# Office hours: how SiF₄ gets out of a via

**Student:** SiF₄ leaves a through-silicon via while the via is still blind. Why would its escape probability not depend on temperature?

**Lecturer:** Take a cylinder of diameter $d$ and length $L$, with no sticking, no gas-phase collisions, vacuum above the mouth, and cosine re-emission from bottom and wall at one temperature. $W$ is the chance that a molecule emitted by the bottom reaches the mouth before it returns to the bottom. Speed sets how long a path takes, not where it leads. So the dimensionless $W$ depends on $A=L/d$ alone, and the long-tube diffusivity must be a number times $\bar v d$, with $\bar v=\sqrt{8k_BT/\pi m}$.

**Student:** Which function of $A$?

**Lecturer:** Measure lengths in $d$. A disc shifted sideways by $q$ overlaps its original by the fraction $O(q)=\frac2\pi(\arccos q-q\sqrt{1-q^2})$. Averaged over the cosine law, the fraction of molecules that travel a height $y$ without touching the wall is
$$F(y)=\int_0^1\frac{2qy^2\,O(q)}{(q^2+y^2)^2}\,dq=\left(\sqrt{1+y^2}-y\right)^2 .$$
Let $g(x)$ be the wall's emission per area relative to the bottom's, with $g=1$ below the wall and $g=0$ above it. Put $d\nu=-dg$, end jumps included, so $\nu$ has unit total. A unit downward step at $x$ drives a net flow $F(|s-x|)$ through section $s$. Steady flow is the same at every $s$:
$$W=\int F(|s-x|)\,d\nu(x),\qquad 0\le s\le A .$$
For a trial $\mu=\nu+\delta$ of unit total, define $E(\mu)=\iint F\,d\mu\,d\mu$. Then $E(\mu)=W+E(\delta)\ge W$, because $F$ is convex, decreasing and integrable, so its cosine transform is positive.

**Student:** That is a bound, not a limit.

**Lecturer:** Then we bound the error. With $U(s)=\int F(|s-x|)\,d\mu(x)$ and any constant $c$, $E(\delta)=\int(U-c)\,d\delta$.

- **Short via.** Put half of $\mu$ at each end and $c=\frac12[1+F(A)]$. Then $U-c$ vanishes at the ends and is $O(A^2)$ between them. There $g$ has bounded slope, so $\delta$ has weight $O(A)$, and the error is $O(A^3)$:
$$W=\tfrac12[1+F(A)]+O(A^3)=1-A+A^2+O(A^3).$$
- **Long via.** Spread $\mu$ evenly and take $c=\frac{4}{3}\frac{1}{A}$, using $\int_0^\infty F\,dy=\frac23$. Then $u=U-c$ is $-1/A$ times the two missing tails of $F$, each falling as $1/(4\times\text{distance})$. The transform of $F$ is at least a constant times $1/(1+k^2)$, so Cauchy–Schwarz bounds the error by a constant times $\int(u^2+u'^2)\,ds=O(A^{-2})$:
$$W=\frac{4}{3}\frac{1}{A}-\frac{\ln A}{2A^2}+O(A^{-2}).$$

If $n_b$ is the density of an equilibrium gas whose one-sided flux equals the bottom's emission, the leading long-via flux is $\frac{4}{3}\frac{d}{L}\frac{n_b\bar v}{4}=\frac{d\bar v}{3}\frac{n_b}{L}$. Hence $D_K=\frac{d\bar v}{3}$.

**Student:** Why not just add resistances, $W_s=\left(1+\frac{3}{4}A\right)^{-1}$?

**Lecturer:** It has the right leading values at both ends, and they cross at $A=\frac{4}{3}$. But its initial slope is $-\frac{3}{4}$, not $-1$. Mixing both trials keeps both corrections:
$$W_t=\frac{ab-c_m^2}{a+b-2c_m},\quad a=\frac2{A^2}\int_0^A(A-y)F\,dy,\quad b=\frac{1+F(A)}2,\quad c_m=\frac1A\int_0^AF\,dy .$$
This is the minimum of $E$ over the mixing fraction, so $W\le W_t$.

The aspect ratio $A$ is the only parameter varied in the plot, which compares $W_t$ with $W_s$ and with the leading values, 1 up to $A=\frac{4}{3}$ and $\frac{4}{3}\frac{1}{A}$ beyond. Both curves round off the corner where the leading values meet. $W_s$ lies above $W_t$, with the widest gap at intermediate $A$.

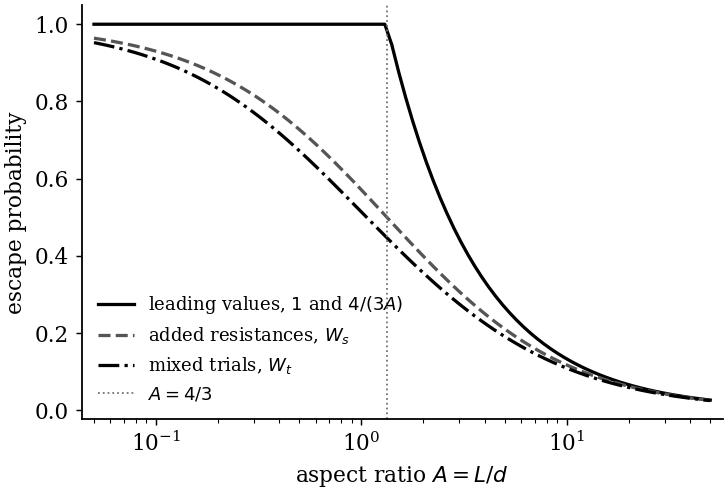

**Student:** Numbers, please.

**Lecturer:** Take $d=$ 5 µm, $L=$ 50 µm, $T=$ 300 K and $m=$ 104 amu.

| Quantity | Value |
|---|---|
| $A$ | 10 |
| $\bar v$ | 247 m/s |
| $D_K$ | 4.12 cm²/s |
| $\frac{4}{3}\frac{1}{A}$ | 0.133 |
| $W_s$ | 0.118 |
| $W_t$ | 0.109 |

Balancing emission and arrival on the wall, cell by cell, gives a value that differs from $W_t$ by 0.7 %. $W_s$ lies 7.6 % above $W_t$.

**Student:** And are collisions really absent?

**Lecturer:** Assume a net SiF₄ flux $J=$ 10²¹ m⁻² s⁻¹ from the bottom and a hard-sphere diameter $\sigma=$ 0.5 nm. Using $W_t$ for $W$, $n_b=4J/(W\bar v)$ gives an equivalent pressure $n_bk_BT=$ 0.613 Pa. The mean free path $1/(\sqrt2\,\pi\sigma^2n_b)$ is 6.08 mm in this model, 121 times the longest straight flight $\sqrt{L^2+d^2}$. At fixed $J$ and $T$, $n_b$ tends to $4J/\bar v$ for a short via and grows in proportion to $A$ for a long one, so deepening the via shortens the mean free path.